# Separating screening from a shift in electron wavevector

A metal gate weakens the potential of fixed charge in the gate stack and so raises the mobility that this charge limits. In a model at 300 K (Born approximation, linear screening, electron sheet at fixed depth), the gain for a light channel falls from 1.98 to 1.49 when the electron density rises from $3\times10^{-6}$ to $10^{-4}$ bohr$^{-2}$. Either the larger polarizability $\chi$ of the sheet leaves the gate less to do, or the current has moved to wavevectors $k$ where the gate helps less. A density sweep changes both together; a calculation can change them one at a time.

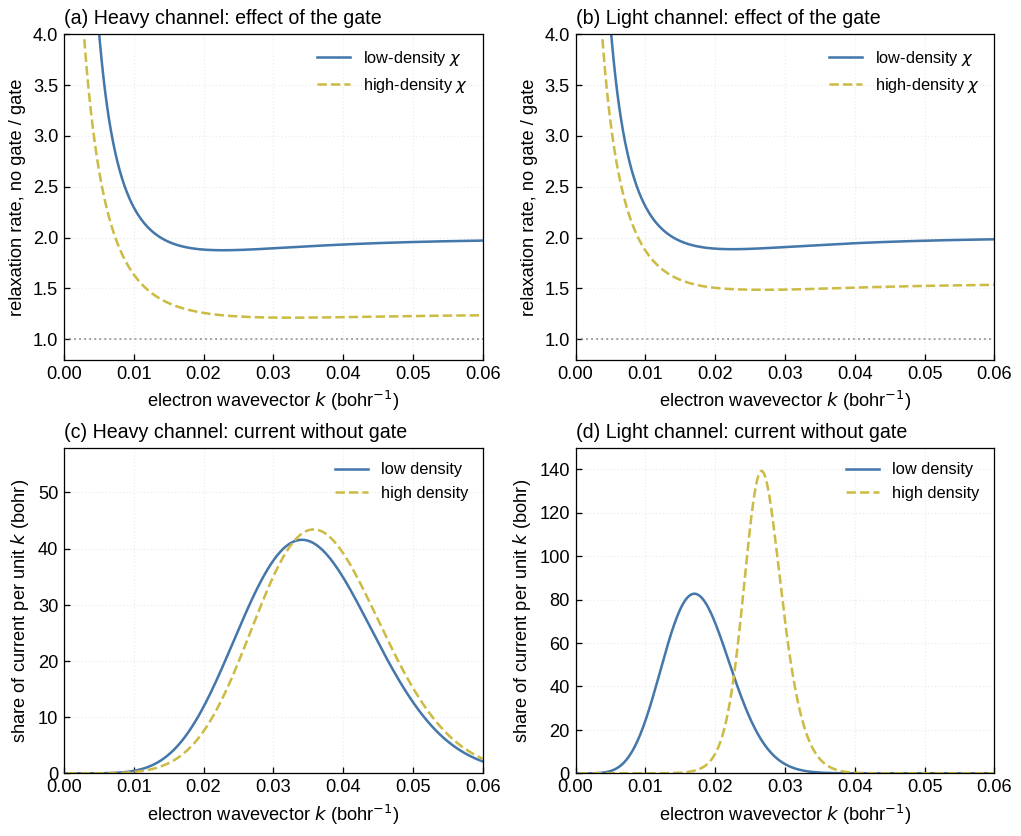

The mobility gain is the average of an upper curve, weighted by the current share below it. The lower panels therefore show which channel to choose. In (c) the two peaks almost coincide, so the heavy channel would hardly test the second explanation. In (d) they are well apart.

Plan two mixed runs for the light channel, and predict them from the figure first.

1. **Change only $\chi$.** In (b), stay at the $k$ of the solid peak in (d) and drop from the solid to the dashed curve. Read off the loss.
2. **Change only the electron distribution.** Stay on the solid curve in (b) and move from the $k$ of one peak to that of the other. The path crosses a shallow minimum, and its ends lie at nearly the same height.

In each run the current shares must be recomputed, because they contain the relaxation time and hence $\chi$.

The runs give 1.59 and 1.90, so screening is the main cause in this model. The second run still loses more than the path between the peaks suggests. The solid distribution in (d) has a tail of slow electrons, reaching to where the solid curve in (b) climbs steeply; at high density that tail is gone.